# Why the plating rate levels off instead of turning over

Dear colleague,

As you drive your lithium microelectrode more negative, the electron-transfer rate in the model below rises towards a plateau and never turns over. Each metal level taken alone does have an inverted region. The sum over filled levels removes it, and the steps below show how.

## Premises and conventions

The elementary step is $\mathrm{Li^+}+e^-\to\mathrm{Li}$ for one ion at a fixed distance from the metal. Its rate $k_\mathrm{red}$ is a probability per unit time. Transport, nucleation and incorporation into the lattice are outside the model.

1. **Potential.** $e>0$ is the elementary charge. The overpotential $\eta$ is zero when the minima of the two energy curves in premise 2 are level, with the transferred electron taken from the Fermi level. Negative $\eta$ drives reduction, and the whole of $\eta$ acts between metal and ion.
2. **Nuclei.** One classical coordinate $q$ describes the surroundings of the ion, with equal curvatures before and after transfer:
$$U_O(q)=\lambda q^2,\qquad U_R(q)=\lambda(q-1)^2+e\eta .$$
Here $\lambda>0$ is the reorganisation energy, independent of $\eta$. The term $e\eta$ has a plus sign because a positive $\eta$ lowers the electrons in the metal by $e\eta$, so removing one costs that much more.
3. **Metal.** Level energies $\varepsilon$ are measured from the Fermi level. The metal stays in equilibrium, with occupation $f(\varepsilon)=1/(1+\exp(\varepsilon/k_BT))$.
4. **Coupling.** The ion offers one non-degenerate acceptor state, and one spin channel is counted. The couplings $V_j$ to the metal levels $\varepsilon_j$ are weak enough for Fermi's golden rule and do not depend on $q$. The levels lie so densely that sums over them become integrals, and they form a flat, unbounded band:
$$\sum_j |V_j|^2\,\delta(\varepsilon-\varepsilon_j)=V^2\rho\quad\text{for all }\varepsilon ,$$
where $\rho$ is the number of levels of the whole electrode per unit energy and $V^2$ the mean of $|V_j|^2$ over these levels.

## Step 1: the distribution of the energy gap

At fixed $q$, moving an electron from the Fermi level to the ion costs
$$x(q)=U_R(q)-U_O(q)=\lambda(1-2q)+e\eta .$$
Before transfer, $q$ has the Boltzmann distribution
$$P(q)=\sqrt{\frac{\lambda}{\pi k_BT}}\;\exp\left(-\frac{\lambda q^2}{k_BT}\right),$$
with mean zero and variance $k_BT/(2\lambda)$. Since $x$ is linear in $q$, it is Gaussian too. Its mean is $a=\lambda+e\eta$, and its variance is $(2\lambda)^2k_BT/(2\lambda)=2\lambda k_BT$. Its probability density at $x=\varepsilon$ is therefore
$$p(\varepsilon)=\langle\delta(x-\varepsilon)\rangle=\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\left(-\frac{(\lambda+e\eta-\varepsilon)^2}{4\lambda k_BT}\right).$$

## Step 2: one level, then all levels

An electron in level $\varepsilon_j$ starts with energy $\varepsilon_j$ above the Fermi level, so its transfer costs $x-\varepsilon_j$. The golden rule with classical nuclei requires this cost to vanish. If the level is occupied, its rate is
$$w_j=\frac{2\pi}{\hbar}|V_j|^2\,p(\varepsilon_j).$$
Differentiation with respect to the driving energy gives
$$\frac{\partial w_j}{\partial(e\eta)}=-\frac{\lambda+e\eta-\varepsilon_j}{2\lambda k_BT}\,w_j .$$
For $e\eta<\varepsilon_j-\lambda$ this derivative is positive, so a more negative potential lowers $w_j$. That is the inverted region of a single level.

Now weight each level by its occupation and sum, using premise 4:
$$k_\mathrm{red}=\sum_j f(\varepsilon_j)w_j=k_\mathrm{lim}\int_{-\infty}^{\infty}f(\varepsilon)\,p(\varepsilon)\,d\varepsilon,\qquad k_\mathrm{lim}=\frac{2\pi}{\hbar}V^2\rho .$$
This is the Marcus–Hush–Chidsey rate. Because $p$ is the density of $x$, the integral equals $\langle f(x)\rangle$: the rate is $k_\mathrm{lim}$ times the mean occupation of the metal level that is in resonance with the ion.

## Step 3: no inverted region

The density $p$ depends on $\varepsilon-e\eta$, so $\partial p/\partial(e\eta)=-\partial p/\partial\varepsilon$. The Gaussian tails permit differentiation under the integral and make the boundary terms vanish when we integrate by parts:
$$\frac{dk_\mathrm{red}}{d(e\eta)}=-k_\mathrm{lim}\int f\,\frac{\partial p}{\partial\varepsilon}\,d\varepsilon
=k_\mathrm{lim}\int \frac{df}{d\varepsilon}\,p\,d\varepsilon
=-\frac{k_\mathrm{lim}}{k_BT}\int f(1-f)\,p\,d\varepsilon<0 .$$
Every factor in the last integrand is positive. Hence $k_\mathrm{red}$ rises strictly as $\eta$ becomes more negative, at every potential. When the resonance moves below one level, it meets deeper levels whose occupation is higher.

## Step 4: the plateau and its midpoint

Put $s=\sqrt{4\lambda k_BT}$ and $\varepsilon=a+su$. Then
$$\frac{k_\mathrm{red}}{k_\mathrm{lim}}=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{-u^2}}{1+\exp[(a+su)/k_BT]}\,du .$$
As $\eta\to-\infty$, $a\to-\infty$ and the fraction multiplying $e^{-u^2}$ tends to 1 for each $u$. The integrand never exceeds the integrable function $e^{-u^2}$, so dominated convergence gives $k_\mathrm{red}\to k_\mathrm{lim}$.

The midpoint follows from $f(\varepsilon)+f(-\varepsilon)=1$. Replacing $u$ by $-u$ in the integral for $-a$ and adding the two integrals gives
$$k_\mathrm{red}(a)+k_\mathrm{red}(-a)=k_\mathrm{lim}.$$
At $a=0$, that is at $e\eta=-\lambda$, the rate is $k_\mathrm{lim}/2$ with the full Fermi function.

The plateau needs the unbounded band. If the levels ended at $\varepsilon=-B$, then $f\le1$ would give
$$k_\mathrm{red}\le k_\mathrm{lim}\int_{-B}^{\infty}p\,d\varepsilon=\frac{k_\mathrm{lim}}{2}\,\mathrm{erfc}\left(\frac{-B-a}{s}\right),$$
which tends to zero as $a\to-\infty$.

## Step 5: the closed form for a sharp Fermi edge

Replace $f$ by a step, 1 below the Fermi level and 0 above it, but keep the thermal width of $p$. With $v=(a-\varepsilon)/s$,
$$k_\mathrm{step}=k_\mathrm{lim}\int_{-\infty}^{0}p\,d\varepsilon=\frac{k_\mathrm{lim}}{\sqrt\pi}\int_{a/s}^{\infty}e^{-v^2}dv=\frac{k_\mathrm{lim}}{2}\,\mathrm{erfc}\left(\frac{\lambda+e\eta}{\sqrt{4\lambda k_BT}}\right).$$

The error of this replacement can be bounded. Above the Fermi level $f$ exceeds the step by $f(\varepsilon)$; below it, $f$ falls short by $f(-\varepsilon)$. Therefore
$$\frac{k_\mathrm{red}-k_\mathrm{step}}{k_\mathrm{lim}}=\int_0^\infty f(\varepsilon)\,[\,p(\varepsilon)-p(-\varepsilon)\,]\,d\varepsilon .$$
For $a>0$ the bracket is positive, because $\varepsilon$ is then closer to $a$ than $-\varepsilon$ is. For $a<0$ it is negative. The step thus gives too low a rate before the midpoint and too high a rate beyond it. The bracket is smaller in magnitude than the peak value $1/\sqrt{4\pi\lambda k_BT}$, and $\int_0^\infty f\,d\varepsilon=k_BT\ln2$, so
$$\frac{|k_\mathrm{red}-k_\mathrm{step}|}{k_\mathrm{lim}}<\ln2\,\sqrt{\frac{k_BT}{4\pi\lambda}} .$$

## Numbers for a model of your microelectrode

Take $T=$ 300 K, an assumed reorganisation energy $\lambda=$ 0.3 eV, an assumed root-mean-square coupling to a single level $V=$ 10⁻⁹ eV and an assumed density of states of the whole electrode $\rho=$ 5 × 10¹¹ per eV. The results belong to this model of $\mathrm{Li^+/Li}$ plating. The plateau is
$$k_\mathrm{lim}=\frac{2\pi}{\hbar}V^2\rho=\text{4.77 × 10⁹}\ \mathrm{s^{-1}}.$$

The third column of the table uses the integral of Step 4, and the fourth uses the erfc formula. The last column is the rate from a single level at the Fermi energy, divided by its own maximum: $\exp[-(\lambda+e\eta)^2/(4\lambda k_BT)]$.

| $e\eta/\lambda$ | $\eta$ (V) | $k_\mathrm{red}/k_\mathrm{lim}$ | $k_\mathrm{step}/k_\mathrm{lim}$ | single level |
|---|---|---|---|---|
| 0 | 0 | 0.0122 | 0.00800 | 0.0550 |
| −1/2 | -0.15 | 0.130 | 0.114 | 0.484 |
| −1 | -0.30 | 0.500 | 0.500 | 1 |
| −3/2 | -0.45 | 0.870 | 0.886 | 0.484 |
| −2 | -0.60 | 0.988 | 0.992 | 0.0550 |

The bound of Step 5 is 0.0574, and every difference between the third and fourth columns lies below it. Between $e\eta=-\lambda$ and $e\eta=-2\lambda$ the single level falls from its maximum to 0.0550 of it. Over the same interval the rate at the metal climbs from 2.39 × 10⁹ s⁻¹ to 4.71 × 10⁹ s⁻¹.

The rate at the metal, $k_\mathrm{red}/k_\mathrm{lim}$, is compared here with the rate from a single level at the Fermi energy, divided by its own maximum, as $\eta$ varies at $T=$ 300 K and $\lambda=$ 0.3 eV. To the left of $e\eta=-\lambda$ the single level falls back towards zero, while the metal goes on rising from half its limit to the plateau.

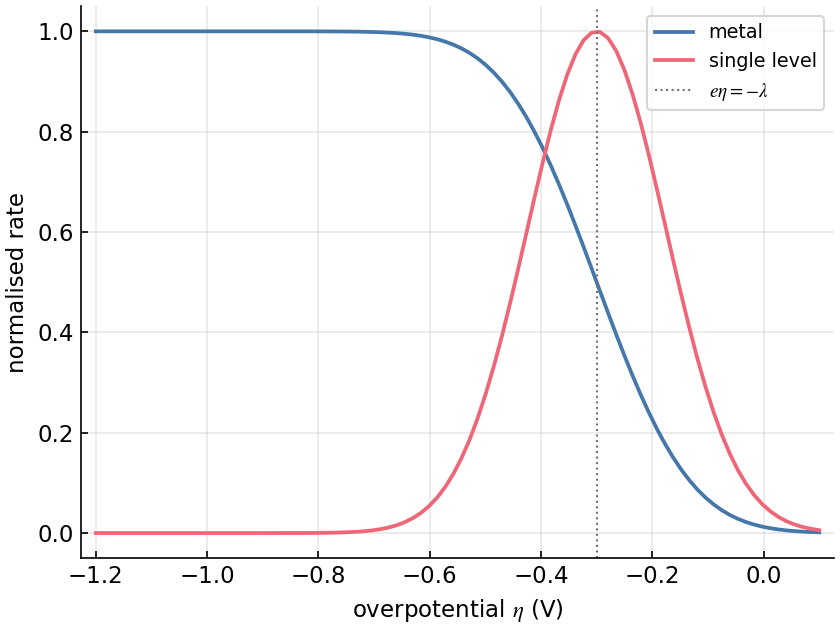

